# Four-thirds law for evaporation from a thermal spike

## Question

An ion strikes a solid whose surface carries weakly bound reaction products. Its impact releases heat $Q$ at one point of the surface. Derive the mean number $Y$ of products that evaporate from the resulting thermal spike, including the prefactor, and show that

$$
Y=\frac{\Gamma(4/3)}{8\pi D}\,n_s\nu\left(\frac{2k_BQ}{CU}\right)^{4/3}.
$$

Bound the effect of product depletion. Then evaluate the law for a model of GaCl on GaN under Kr$^+$ ions of 70 eV.

## Premises and conventions

1. The solid fills the half-space $z\ge 0$. Its heat capacity per volume $C$ and its thermal diffusivity $D$ are constant. Heat moves by conduction alone, and none crosses the surface $z=0$.
2. Before the impact the solid is at absolute zero. At $t=0$ the heat $Q$ is released at the origin, which lies on the surface.
3. The products have the uniform areal density $n_s$. Each leaves independently at the rate $\nu\exp(-U/k_BT)$, where $T$ is the absolute temperature of the surface at its place and $\nu$ and $U$ are constant. At $T=0$ the rate is its limit, zero.
4. The density $n_s$ in the evaporation rate is held at its initial value. Part (f) removes this premise and bounds the change.
5. Evaporation takes no heat from the solid, and products that have left do not return.

The spike yield $Y$ is the mean number of products that leave per ion, counted over the whole surface and all times $t>0$. The distance from the impact point along the surface is $r$.

## Solution

### (a) Temperature of the surface

Under premise 1 the temperature obeys

$$
\frac{\partial T}{\partial t}=D\left(\frac{\partial^2T}{\partial x^2}+\frac{\partial^2T}{\partial y^2}+\frac{\partial^2T}{\partial z^2}\right),\qquad
\left.\frac{\partial T}{\partial z}\right|_{z=0}=0 .
$$

Take the one-dimensional function

$$
g(x,t)=\frac{1}{\sqrt{4\pi Dt}}\,e^{-x^2/4Dt}.
$$

Its derivatives are

$$
\frac{\partial g}{\partial t}=\left(\frac{x^2}{4Dt^2}-\frac{1}{2t}\right)g,\qquad
\frac{\partial^2g}{\partial x^2}=\left(\frac{x^2}{4D^2t^2}-\frac{1}{2Dt}\right)g ,
$$

so that $\partial g/\partial t=D\,\partial^2g/\partial x^2$. By the product rule, $T=B\,g(x,t)\,g(y,t)\,g(z,t)$ solves the three-dimensional equation for any constant $B$. Its normal derivative is $-zT/(2Dt)$, which vanishes at $z=0$. The surface is therefore insulated, as required.

The constant $B$ follows from the heat content. The integral of $g$ over the whole line is 1, and over the half-line $z\ge0$ it is $1/2$. Hence

$$
Q=C\int_{z\ge0}T\,dx\,dy\,dz=\frac{CB}{2},\qquad B=\frac{2Q}{C}.
$$

The width of each factor $g$ is proportional to $\sqrt{Dt}$. As $t\to0$, the heat outside any fixed distance from the origin thus tends to zero, and the solution has the point release of premise 2 as its initial state.

Even reflection in $z$ turns the problem into one for the full space with heat $2Q$ released at the origin. By Widder's theorem a nonnegative solution of the heat equation in full space is fixed by its initial state. The solution found is therefore the required one. On the surface it reads

$$
T(r,t)=\frac{2Q}{C(4\pi Dt)^{3/2}}\,e^{-r^2/4Dt}.
$$

### (b) The yield as an integral

Let $\tau$ be the time at which the impact point has cooled to $k_BT=U$. Setting $r=0$ and $t=\tau$ gives

$$
\frac{2k_BQ}{C(4\pi D\tau)^{3/2}}=U,\qquad
\tau=\frac{1}{4\pi D}\left(\frac{2k_BQ}{CU}\right)^{2/3}.
$$

With this time the exponent in the rate becomes

$$
\frac{U}{k_BT(r,t)}=\left(\frac{t}{\tau}\right)^{3/2}e^{r^2/4Dt}.
$$

A ring of radius $r$ and width $dr$ holds $2\pi r\,n_s\,dr$ products. Summing their rates over the surface and over time gives

$$
Y=n_s\nu\int_0^\infty dt\int_0^\infty 2\pi r\,dr\,
\exp\!\left[-\left(\frac{t}{\tau}\right)^{3/2}e^{r^2/4Dt}\right].
$$

The temperature at the impact point diverges as $t\to0$, but the exponential stays between 0 and 1, so the rate per product never exceeds $\nu$.

The zero initial temperature is needed here. With an initial temperature $T_0>0$, every product would have at least the rate $\nu\exp(-U/k_BT_0)$ at all times, and the integral over the unbounded surface would diverge.

### (c) Evaluation of the integral

At fixed $t$, replace $r$ by

$$
s=\frac{r^2}{4Dt},\qquad 2\pi r\,dr=4\pi Dt\,ds .
$$

The integrand is nonnegative, so Tonelli's theorem allows the order of integration to be changed:

$$
Y=4\pi D\,n_s\nu\int_0^\infty ds\int_0^\infty t\,
\exp\!\left[-e^{s}\left(\frac{t}{\tau}\right)^{3/2}\right]dt .
$$

At fixed $s$, put $u=e^s(t/\tau)^{3/2}$. Then

$$
t=\tau e^{-2s/3}u^{2/3},\qquad
dt=\frac23\,\tau e^{-2s/3}u^{-1/3}\,du,
$$

and the product of the two is

$$
t\,dt=\frac23\,\tau^2e^{-4s/3}u^{1/3}\,du .
$$

The inner integral is therefore

$$
\frac23\,\tau^2e^{-4s/3}\int_0^\infty u^{1/3}e^{-u}\,du
=\frac23\,\Gamma(4/3)\,\tau^2e^{-4s/3}.
$$

The remaining integral over $s$ is

$$
\int_0^\infty e^{-4s/3}\,ds=\frac34 .
$$

Collecting the factors,

$$
Y=4\pi D\,n_s\nu\cdot\frac23\,\Gamma(4/3)\,\tau^2\cdot\frac34
=2\pi\,\Gamma(4/3)\,D\,n_s\nu\,\tau^2 .
$$

**Check by the other order.** Integrate over the surface first. With $v=(t/\tau)^{3/2}e^s$ and $ds=dv/v$, the surface integral at time $t$ is

$$
4\pi Dt\int_0^\infty e^{-(t/\tau)^{3/2}e^s}\,ds
=4\pi Dt\,E_1\!\left[(t/\tau)^{3/2}\right],\qquad
E_1(x)=\int_x^\infty\frac{e^{-v}}{v}\,dv .
$$

Since $E_1'(x)=-e^{-x}/x$, integration by parts in $t$ gives

$$
\int_0^\infty t\,E_1\!\left[(t/\tau)^{3/2}\right]dt
=\frac34\int_0^\infty t\,e^{-(t/\tau)^{3/2}}dt
=\frac12\,\Gamma(4/3)\,\tau^2 .
$$

The boundary terms vanish because $E_1$ grows logarithmically as its argument tends to zero and decays exponentially at large argument. Multiplication by $4\pi D\,n_s\nu$ reproduces the yield above.

### (d) The four-thirds law

The square of the cooling time is

$$
\tau^2=\frac{1}{16\pi^2D^2}\left(\frac{2k_BQ}{CU}\right)^{4/3}.
$$

Inserting it into the result of part (c) yields

$$
\boxed{\;Y=\frac{\Gamma(4/3)}{8\pi D}\,n_s\nu\left(\frac{2k_BQ}{CU}\right)^{4/3}\;}
$$

At fixed $C$ and $D$, this is $Y\propto n_s\nu\,(Q/U)^{4/3}$.

**Check of units.** The ratio $k_B/C$ is a volume and $Q/U$ is a pure number, so the bracket raised to the power $4/3$ is a length to the fourth power. The factor $n_s\nu/D$ is an inverse length to the fourth power. The yield is a pure number, as it must be.

### (e) Meaning of the exponent

Measure time in units of $\tau$ and distance in units of $2\sqrt{D\tau}$:

$$
t=\tau\theta,\qquad r=2\sqrt{D\tau}\,\rho .
$$

The integral of part (b) becomes

$$
Y=n_s\nu\,\tau\,(4D\tau)\int_0^\infty d\theta\int_0^\infty2\pi\rho\,d\rho\,
\exp\!\left[-\theta^{3/2}e^{\rho^2/\theta}\right].
$$

The double integral contains no parameter. One factor $\tau$ measures the duration of the evaporation and the factor $4D\tau$ its area. Each is proportional to $(Q/U)^{2/3}$, and their product gives the exponent $4/3$. Doubling the heat at fixed $U$ therefore multiplies the yield by 2.52.

The diffusivity enters through the same two factors. The duration is proportional to $1/D$, whereas $D\tau$, and with it the area, does not depend on $D$. This gives the factor $1/D$ in the law.

The calculation also gives the temperatures at which products leave. The variable $u$ of part (c) equals $U/k_BT$, and evaporation events are distributed over it in proportion to $u^{1/3}e^{-u}$. The mean over all events is

$$
\left\langle\frac{U}{k_BT}\right\rangle
=\frac{\Gamma(7/3)}{\Gamma(4/3)}=\frac43 .
$$

It does not depend on $Q$. A larger heat release enlarges the spike and prolongs it, but leaves the distribution of evaporation temperatures unchanged. The harmonic mean of these temperatures is $3U/(4k_B)$.

### (f) Bound on depletion

Now drop premise 4 and let the density $n(r,t)$ fall as products leave:

$$
\frac{\partial n}{\partial t}=-\nu e^{-U/k_BT(r,t)}\,n,\qquad n(r,0)=n_s .
$$

Integration over all times gives the final density $n_se^{-F(r)}$, with

$$
F(r)=\nu\int_0^\infty e^{-U/k_BT(r,t)}\,dt .
$$

The yield with depletion is thus

$$
Y_d=n_s\int_0^\infty2\pi r\left[1-e^{-F(r)}\right]dr,
$$

while the undepleted yield is

$$
Y=n_s\int_0^\infty2\pi r\,F(r)\,dr .
$$

At any time the surface is hottest at $r=0$, so $F(r)\le F(0)$. The substitution $u=(t/\tau)^{3/2}$ gives the value at the centre:

$$
F(0)=\nu\int_0^\infty e^{-(t/\tau)^{3/2}}dt
=\frac23\,\nu\tau\int_0^\infty u^{-1/3}e^{-u}\,du
=\Gamma(5/3)\,\nu\tau .
$$

For every $F\ge0$ the inequalities $F-F^2/2\le1-e^{-F}\le F$ hold. The lower one, with $F^2\le F(0)F$, leads to

$$
\left[1-\tfrac12F(0)\right]Y\le Y_d\le Y .
$$

The relative change by depletion is at most $F(0)/2$. A small $F(0)$ requires a small $\nu\tau$, that is, a cooling time short compared with $1/\nu$. In this regime premise 3 assigns the escape rate to times shorter than $1/\nu$ as well.

### (g) Numerical illustration: GaCl on GaN under Kr$^+$

The system is a model of weakly bound GaCl on a GaN half-space at an initial temperature of absolute zero. The ion energy of 70 eV is given. The following parameters are assumed.

| Assumed parameter | Value |
|---|---|
| fraction of the ion energy released as heat at the impact point | 0.5 |
| binding energy $U$ of GaCl | 0.6 eV |
| rate prefactor $\nu$ | 10¹² s$^{-1}$ |
| areal density $n_s$ of GaCl | 5 nm$^{-2}$ |
| heat capacity per volume $C$ | 3.5 J cm$^{-3}$ K$^{-1}$ |
| thermal diffusivity $D$ | 0.01 cm$^2$ s$^{-1}$ |

**Heat and cooling time.** The heat released is $Q=$ 35 eV, so $Q/U=$ 58.3. The volume in the law is

$$
V=\frac{2k_BQ}{CU},
$$

with the value 0.460 nm$^3$. The cooling time $\tau=V^{2/3}/(4\pi D)$ is 47.4 fs, and the length $2\sqrt{D\tau}$ is 0.436 nm.

**Yield.** The four-thirds law gives

$$
Y=\frac{\Gamma(4/3)}{8\pi D}\,n_s\nu V^{4/3},
$$

which equals 0.0631 GaCl per ion. In this model one GaCl leaves by spike evaporation for every 15.8 ions on average.

With each doubling of the ion energy, the evaporation peak becomes higher and comes later, both by the factor 1.59, so the area under the curve, which is $Y$, grows by 2.52. Plotted is the rate summed over the whole surface, $4\pi Dt\,n_s\nu\,E_1[(t/\tau)^{3/2}]$, for ions of 35, 70 and 140 eV, with all assumed parameters held at their values in the table.

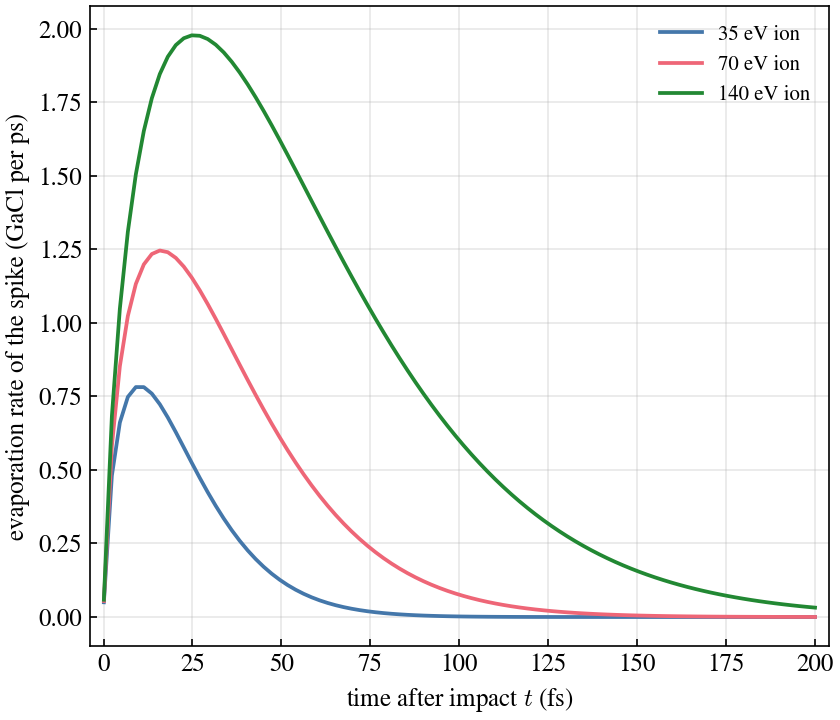

**Depletion.** The central value is $F(0)=$ 0.0428. By part (f), the yield with depletion lies between 0.0618 and 0.0631 GaCl per ion.

**Temperature.** The harmonic mean temperature of the evaporation events, $3U/(4k_B)$, is 5220 K. These values follow from the premises and the assumed parameters and belong to the model.